\section{Depth of focus of a contact hole imaged through a centrally obscured pupil}

\subsection{Premises and conventions}

An opaque disc at the centre of the pupil of a projection lens lengthens the focus of a small contact hole and lowers its peak intensity. Both effects follow from five premises.

\begin{enumerate}
\item The light is a monochromatic scalar wave $U$ with time factor $\exp(-i\omega t)$ and intensity $|U|^2$. The image space is homogeneous with refractive index 1, the wavelength is $\lambda$, and $k=2\pi/\lambda$. The transverse position is $\mathbf r$. The defocus $z$ is measured from the Gaussian image plane and is positive in the direction of propagation. Mask lengths and spatial frequencies $\mathbf f$ are referred to the image side.

\item The lens is shift invariant and free of aberrations, and its numerical aperture is $\mathrm{NA}<1$. With the normalised pupil radius $\rho=\lambda|\mathbf f|/\mathrm{NA}$, it multiplies the amplitude of each plane wave by
\begin{equation}
P(\mathbf f)=\begin{cases}1, & e\le\rho\le 1,\\ 0, & \text{otherwise},\end{cases}
\label{eq:pupil}
\end{equation}
where $0\le e<1$ is the relative radius of the obscuration. The clear pupil has $e=0$.

\item The mask is a thin opaque screen with one circular hole of diameter $d$ and area $A=\pi d^2/4$, centred on the axis. It is lit by mutually incoherent plane waves of unit amplitude and transverse frequencies $\mathbf f_s$, with $|\mathbf f_s|\le\sigma\,\mathrm{NA}/\lambda$, where $\sigma$ is the partial coherence factor. Their weights $S(\mathbf f_s)$ integrate to 1. Mask and illumination are held fixed when $e$ is changed.

\item The hole is a pinhole: the field is taken to leading order in the parameter $\pi d(1+\sigma)\mathrm{NA}/\lambda$.

\item The defocus phase is paraxial: it is taken to first order in $\mathrm{NA}^2$. This premise is lifted in Section~\ref{sec:full}.
\end{enumerate}

\subsection{Image field of the pinhole}

The spectrum of the hole is the Fourier transform of its transmission,
\begin{equation}
T(\mathbf g)=\int_{|\mathbf r|\le d/2}\exp(-2\pi i\,\mathbf g\cdot\mathbf r)\,d^2r
=\int_{|\mathbf r|\le d/2}\cos(2\pi\,\mathbf g\cdot\mathbf r)\,d^2r ,
\label{eq:spectrum}
\end{equation}
where the sine part drops out because the hole is symmetric under $\mathbf r\to-\mathbf r$. An illuminating wave $\exp(2\pi i\,\mathbf f_s\cdot\mathbf r)$ shifts this spectrum to $T(\mathbf f-\mathbf f_s)$. Behind the lens each component obeys the Helmholtz equation, which fixes its axial wave number as $k\sqrt{1-\lambda^2|\mathbf f|^2}$. The field due to one source point is therefore
\begin{equation}
U_s(\mathbf r,z)=\int T(\mathbf f-\mathbf f_s)\,P(\mathbf f)\,
\exp\!\Big(2\pi i\,\mathbf f\cdot\mathbf r+ikz\sqrt{1-\lambda^2|\mathbf f|^2}\Big)\,d^2f ,
\label{eq:field}
\end{equation}
and the incoherent source points add in intensity, $I=\int S\,|U_s|^2\,d^2f_s$.

The variation of $T$ across the pupil is bounded as follows. For real $x$ one has $0\le1-\cos x\le x^2/2$, and the mean square of one Cartesian coordinate over the hole is $d^2/16$. The argument $\mathbf g=\mathbf f-\mathbf f_s$ of a transmitted component satisfies $|\mathbf g|\le(1+\sigma)\mathrm{NA}/\lambda$. Equation~\eqref{eq:spectrum} then gives
\begin{equation}
0\le 1-\frac{T(\mathbf g)}{A}\le\frac{(\pi d|\mathbf g|)^2}{8}
\le\frac18\left[\frac{\pi d(1+\sigma)\mathrm{NA}}{\lambda}\right]^2 .
\label{eq:bound}
\end{equation}
By premise 4 we may thus put $T=A$ in Eq.~\eqref{eq:field}. The field $U_s$ then becomes one function $U$ for all source points, and $I=|U|^2$. The image of a pinhole is independent of the shape of the source, so off-axis illumination leaves its focal range unchanged, whereas the pupil function remains in the integral.

In polar coordinates $d^2f=(\mathrm{NA}/\lambda)^2\rho\,d\rho\,d\varphi$. With the reduced radius $v=2\pi\,\mathrm{NA}\,|\mathbf r|/\lambda$, the angular integral is $\int_0^{2\pi}\exp(iv\rho\cos\varphi)\,d\varphi=2\pi J_0(v\rho)$, where $J_m$ is the Bessel function of the first kind. Hence
\begin{equation}
U=U_0\exp(ikz)\,u(v,z),\qquad U_0=\frac{\pi A\,\mathrm{NA}^2}{\lambda^2},
\label{eq:norm}
\end{equation}
with
\begin{equation}
u(v,z)=2\int_e^1 J_0(v\rho)\,
\exp\!\Big[ikz\Big(\sqrt{1-\mathrm{NA}^2\rho^2}-1\Big)\Big]\rho\,d\rho .
\label{eq:u}
\end{equation}
For the clear pupil $u(0,0)=1$, so $U_0^2$ is the peak intensity without obscuration.

\subsection{Intensity on the axis}

On the axis $J_0(0)=1$. By premise 5 the square root in Eq.~\eqref{eq:u} is replaced by $1-\mathrm{NA}^2\rho^2/2$, and the phase becomes $-a\rho^2$ with
\begin{equation}
a=\frac{\pi\,\mathrm{NA}^2 z}{\lambda}.
\label{eq:a}
\end{equation}
The substitution $s=\rho^2$, $ds=2\rho\,d\rho$, makes this phase linear in the variable of integration:
\begin{equation}
u(0,z)=\int_{e^2}^{1}\exp(-ias)\,ds
=\frac{\exp(-iae^2)-\exp(-ia)}{ia}.
\label{eq:axint}
\end{equation}
Taking out the phase at the midpoint $s=(1+e^2)/2$ leaves the difference of two conjugate exponentials, which is a sine:
\begin{equation}
u(0,z)=(1-e^2)\exp\!\Big[-\frac{ia(1+e^2)}{2}\Big]\frac{\sin X}{X},
\qquad X=\frac{a(1-e^2)}{2}.
\label{eq:axamp}
\end{equation}
The phase factor has unit modulus. Writing $I(z)=U_0^2|u(0,z)|^2$ for the axial intensity, we obtain
\begin{equation}
\frac{I(z)}{I(0)}=\left(\frac{\sin X}{X}\right)^2,\qquad
X=\frac{\pi\,\mathrm{NA}^2(1-e^2)\,z}{2\lambda},
\label{eq:axial}
\end{equation}
and
\begin{equation}
I(0)=U_0^2\,(1-e^2)^2 .
\label{eq:peak}
\end{equation}
The quantity $2X=a(1-e^2)$ is the difference in defocus phase between the inner and outer rims of the annulus. The obscuration reduces this difference by the factor $1-e^2$, so a larger defocus is needed to bring the transmitted waves out of step. The same factor is the open fraction of the pupil area. In focus all waves add in phase, so the amplitude is proportional to this fraction and the intensity to its square.

\subsection{Depth of focus}

Choose a threshold $0<\eta<1$. We define the depth of focus $D$ as the full length of the interval around $z=0$ on which $I(z)\ge\eta I(0)$. Each pupil is thereby compared with its own in-focus peak, which corresponds to adjusting the exposure so that the peak dose in focus is the same for every $e$.

On $0<X<\pi$ the function $\sin X/X$ falls monotonically from 1 to 0. Indeed, its derivative has the sign of $X\cos X-\sin X$, which vanishes at $X=0$ and has the negative derivative $-X\sin X$. The equation
\begin{equation}
\left(\frac{\sin X_\eta}{X_\eta}\right)^2=\eta
\label{eq:threshold}
\end{equation}
therefore has a single root $X_\eta$ in this interval, and the root does not depend on $e$. Since Eq.~\eqref{eq:axial} is even in $z$, the focal range is $|X|\le X_\eta$, and its length is
\begin{equation}
D(e)=\frac{4X_\eta}{\pi}\,\frac{\lambda}{\mathrm{NA}^2(1-e^2)} .
\label{eq:dof}
\end{equation}
The first axial zeros, $X=\pm\pi$, lie at $z=\pm z_0$ with
\begin{equation}
z_0=\frac{2\lambda}{\mathrm{NA}^2(1-e^2)} .
\label{eq:zero}
\end{equation}
Dividing Eq.~\eqref{eq:dof} by its value for the clear pupil and using Eq.~\eqref{eq:peak} gives the gain in depth and its cost,
\begin{equation}
G=\frac{D(e)}{D(0)}=\frac{1}{1-e^2},\qquad
\frac{I(0)}{U_0^2}=(1-e^2)^2=\frac{1}{G^2}.
\label{eq:gain}
\end{equation}
Under premises 1 to 5 the gain is independent of $\eta$, $\lambda$ and $\mathrm{NA}$. A depth larger by the factor $G$ requires an exposure larger by $G^2$ to restore the peak dose.

\subsection{Transverse distribution of the light}

The propagation factor in Eq.~\eqref{eq:field} has unit modulus. By Parseval's theorem the power through any plane of constant $z$ is thus $A^2$ times the area of the annulus in frequency space:
\begin{equation}
W=\int|U|^2\,d^2r=\frac{\pi A^2\,\mathrm{NA}^2}{\lambda^2}\,(1-e^2).
\label{eq:power}
\end{equation}
The power falls as the first power of $1-e^2$ and the peak as the second. The effective area of the focused spot,
\begin{equation}
A_{\mathrm{eff}}=\frac{W}{I(0)}=\frac{\lambda^2}{\pi\,\mathrm{NA}^2(1-e^2)}
=\frac{\lambda D}{4X_\eta},
\label{eq:area}
\end{equation}
consequently grows by the same factor $G$ as the depth of focus.

The profile in focus follows from Eq.~\eqref{eq:u} at $z=0$ and the identity $d[xJ_1(x)]/dx=xJ_0(x)$. Normalised to its peak, the intensity is
\begin{equation}
p(v)=\left[\frac{u(v,0)}{u(0,0)}\right]^2
=\left[\frac{2\,[J_1(v)-eJ_1(ev)]}{(1-e^2)\,v}\right]^2 .
\label{eq:profile}
\end{equation}
If $v_h$ is the smallest positive root of $p(v)=1/2$, the full width at half maximum is $v_h\lambda/(\pi\,\mathrm{NA})$. By the identity $d[J_1(x)/x]/dx=-J_2(x)/x$, the amplitude is stationary where
\begin{equation}
J_2(v)=e^2J_2(ev).
\label{eq:ring}
\end{equation}
The smallest positive root $v_r$ of this equation locates the first bright ring, whose relative height is $p(v_r)$.

\subsection{Axial intensity with the full defocus phase}
\label{sec:full}

The axial integral can also be done under premises 1 to 4 alone. Introduce the direction cosine $w=\sqrt{1-\mathrm{NA}^2\rho^2}$, for which $\rho\,d\rho=-w\,dw/\mathrm{NA}^2$. It runs from $w_1=\sqrt{1-\mathrm{NA}^2}$ at the outer rim to $w_2=\sqrt{1-e^2\mathrm{NA}^2}$ at the inner rim. Put
\begin{equation}
\bar w=\frac{w_1+w_2}{2},\qquad \delta=\frac{w_2-w_1}{2},\qquad
4\bar w\delta=w_2^2-w_1^2=\mathrm{NA}^2(1-e^2).
\label{eq:wdef}
\end{equation}
With $w=\bar w+\xi$, Eq.~\eqref{eq:u} becomes
\begin{equation}
u(0,z)=\frac{2}{\mathrm{NA}^2}\exp[ikz(\bar w-1)]
\int_{-\delta}^{\delta}(\bar w+\xi)\exp(ikz\xi)\,d\xi .
\label{eq:fullint}
\end{equation}
The term in $\bar w$ is elementary and the term in $\xi$ is integrated by parts. With $Y=k\delta z$ the integral is
\begin{equation}
\int_{-\delta}^{\delta}(\bar w+\xi)\exp(ikz\xi)\,d\xi
=2\bar w\delta\,\frac{\sin Y}{Y}+2i\delta^2\,\frac{\sin Y-Y\cos Y}{Y^2}.
\label{eq:parts}
\end{equation}
One term is real and the other imaginary, so their squared moduli add. Equation~\eqref{eq:wdef} gives $Y=X/\bar w$ and reproduces the peak intensity of Eq.~\eqref{eq:peak}, and we find
\begin{equation}
\frac{I(z)}{I(0)}=\left(\frac{\sin Y}{Y}\right)^2
+\left(\frac{\delta}{\bar w}\right)^2\left(\frac{\sin Y-Y\cos Y}{Y^2}\right)^2 .
\label{eq:full}
\end{equation}
Let $Y_\eta$ be the smallest positive value of $Y$ at which the right side falls to $\eta$. The depth of focus is then
\begin{equation}
D'(e)=\frac{4\bar w\,Y_\eta}{\pi}\,\frac{\lambda}{\mathrm{NA}^2(1-e^2)},
\label{eq:doffull}
\end{equation}
where $\bar w$ and $Y_\eta$ both depend on $e$ and $\mathrm{NA}$. As $\mathrm{NA}\to0$ one has $\bar w\to1$ and $\delta\to0$, so Eqs.~\eqref{eq:full} and \eqref{eq:doffull} reduce to Eqs.~\eqref{eq:axial} and \eqref{eq:dof}.

\subsection{Numerical illustration: an isolated via in KrF exposure}

Take $\lambda=248$~nm, $\mathrm{NA}=0.55$ and $e=0.6$, and model the isolated via as a pinhole. For an assumed partial coherence factor $\sigma=0.3$, Eq.~\eqref{eq:bound} ensures $1-T/A\le0.1$ for diameters up to 99~nm. The values below are those of the pinhole limit, in which neither $d$ nor $\sigma$ enters the ratios and lengths. We choose the threshold $\eta=0.8$, for which Eq.~\eqref{eq:threshold} gives $X_\eta=0.809$ and the prefactor in Eq.~\eqref{eq:dof} is $4X_\eta/\pi=1.03$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $e=0$ & $e=0.6$\\
\hline
Paraxial depth of focus $D$ (nm) & 845 & 1320\\
Paraxial first axial zero $z_0$ (nm) & 1640 & 2562\\
Depth of focus with the full phase, $D'$ (nm) & 776 & 1175\\
Peak intensity relative to the clear pupil & 1 & 0.410\\
Power relative to the clear pupil & 1 & 0.640\\
Full width at half maximum in focus (nm) & 232 & 197\\
First ring relative to the peak (\%) & 1.75 & 12.0\\
\hline
\end{tabular}
\end{center}

The obscuration narrows the central lobe and raises the first ring relative to the peak. Keeping the full defocus phase shortens the depth by 8.1\% for the clear pupil and by 11\% for the obscured one, which gives a gain $D'(e)/D'(0)=1.51$. In the paraxial description the depth of focus of the via grows from 845~nm to 1320~nm, a gain $G=1.56$, while the peak intensity drops to 41.0\% of its clear-pupil value and the exposure must be raised by the factor $G^2=2.44$.

The plot below shows the axial intensity, which is even in $z$, for the clear pupil and for $e=0.6$ at $\lambda=248$~nm and $\mathrm{NA}=0.55$, from the paraxial Eq.~\eqref{eq:axial} and from Eq.~\eqref{eq:full} with the full phase. Each curve is normalised to its own in-focus peak and crosses the threshold $\eta=0.8$ at half its depth of focus. The obscuration stretches the paraxial curve along $z$ by the factor $G$, while the full phase moves the crossing of both pupils towards the focus by a smaller amount.

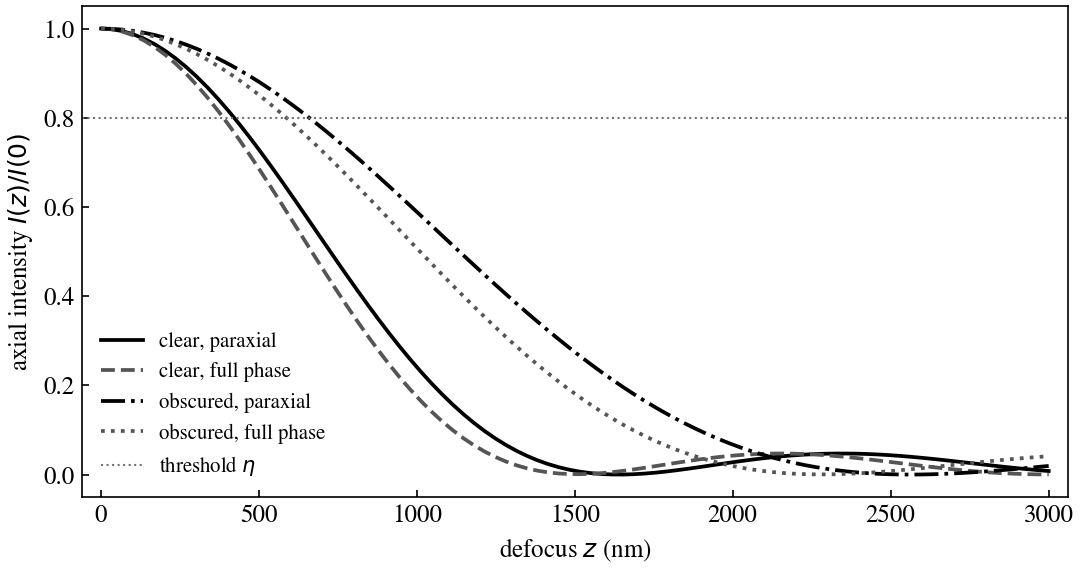

